# Two pairs of waves in a folded band

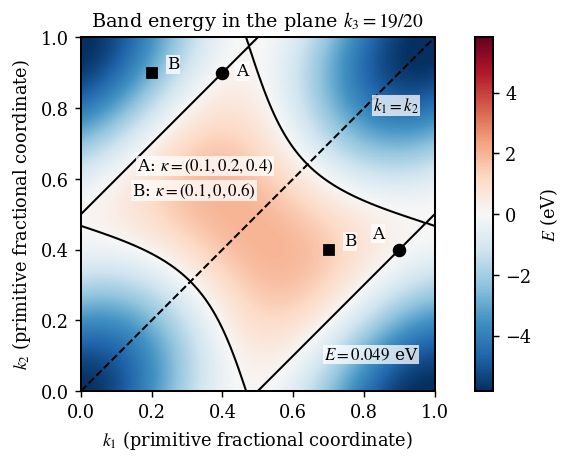

## Exercise

The map shows the energy of an electron wave in a model face-centred cubic crystal with one orbital per atom. The wave gains a phase $2\pi k_i$ from one atom to the next along the primitive vector $\mathbf a_i$, so changing any $k_i$ by an integer gives the same wave. With hopping between nearest neighbours only,

$$E=-2t_1\,[c(k_1)+c(k_2)+c(k_3)+c(k_1-k_2)+c(k_2-k_3)+c(k_3-k_1)],$$

where $c(x)=\cos 2\pi x$ and $t_1=0.5$ eV. These are round model parameters, not those of a particular metal.

Now describe the same crystal with a repeat cell of twelve atoms. Waves that were distinct can then carry the same wavevector label $\kappa$; they are said to fold together. The two circles A fold together, and so do the two squares B. The solid black lines are all at the energy printed at the lower right.

1. For each pair, read the step from the lower-right marker to the upper-left one. Then use the lines and colours to compare the energies within each pair.
2. The formula is unchanged when $k_1$ and $k_2$ are exchanged. Use this, and the positions of the markers relative to the dashed line, to explain what you found.
3. Change $\kappa$ so that both circles slide along the solid lines on which they sit, keeping the step between them. What happens to their energies, and why?
4. Add a weak hopping to second neighbours, which contributes
$$-2t_2\,[c(k_1+k_2-k_3)+c(k_2+k_3-k_1)+c(k_3+k_1-k_2)],\qquad t_2=0.05\text{ eV}.$$
Which of your findings about A survive?

## Solution

**1. One step, two outcomes.** Both pairs have the same step: half a unit to the left and half a unit up. The circles both lie on solid lines, so their energies are equal. The squares lie on different colours. Against the colour bar, the lower-right one is near $+1.5$ eV and the upper-left one between $-2.5$ and $-3$ eV, a difference of about 4 eV. Folding together therefore does not by itself make energies equal.

**2. When the step is also a reflection.** Exchanging $k_1$ and $k_2$ reflects a point in the dashed diagonal and keeps its energy. Reflect the lower-right circle: it lands exactly on the other circle. Reflect the lower-right square: it lands in the orange region, well away from its partner on blue.

The folding step takes $(k_1,k_2)$ to $(k_1-\tfrac12,\;k_2+\tfrac12)$. The reflection takes it to $(k_2,k_1)$. The two results coincide when

$$k_1-k_2=\tfrac12 .$$

This is the straight solid line at the lower right, and its reflection is the one at the upper left. The equality in pair A exists because folding connects two waves that the crystal's symmetry already makes equivalent. Other symmetries of the lattice can do the same elsewhere in the plane, so missing this reflection does not alone prove that two energies differ. For B, the colours settle it.

**3. Why the energies stay put.** The circles remain mirror images as they slide, so their energies remain equal to each other. The figure shows something stronger: each straight line is a contour, so the common energy does not change at all.

Symmetry under exchange does not require this. It would allow the two energies to rise and fall together. The reason lies in the cosines. On the lower-right line, $k_1=k_2+\tfrac12$, and therefore

$$c(k_1)=-c(k_2),\qquad c(k_3-k_1)=-c(k_2-k_3),\qquad c(k_1-k_2)=-1 .$$

Four of the six terms cancel in pairs. What remains is

$$E=2t_1\,[1-c(k_3)],$$

which contains neither $k_1$ nor $k_2$. With $k_3=0.95$ it gives $1-0.951=0.049$ eV, the value printed on the map.

In terms of hopping, the contributions from neighbours along $\mathbf a_1$ and $\mathbf a_2$ arrive with opposite signs, and so do those of the other cancelling pair. The parts of the energy that would vary along the line vanish by interference. The electron's group velocity, set by the slope of the energy, consequently has no component in this direction.

**4. What survives.** On the lower-right line, the last two second-neighbour terms are $c(k_3-\tfrac12)$ and $c(k_3+\tfrac12)$. Each equals $-c(k_3)$, so together they add only a constant. The first term, $c(k_1+k_2-k_3)$, has no partner to cancel it. From one end of the line to the other, $k_1+k_2$ grows by 1, so this cosine runs through a full cycle. The energy now varies along the line by

$$4t_2=0.20\text{ eV}.$$

The line is no longer a contour, and the vanishing slope is lost except at isolated points.

The equality within pair A remains exact. The added terms are also unchanged as a whole when $k_1$ and $k_2$ are exchanged, so both circles shift by the same amount. Two features that share one line on the map thus have different stability: the equal energies rest on symmetry and survive any hopping that respects it, while the constant energy rests on a cancellation among nearest-neighbour hops.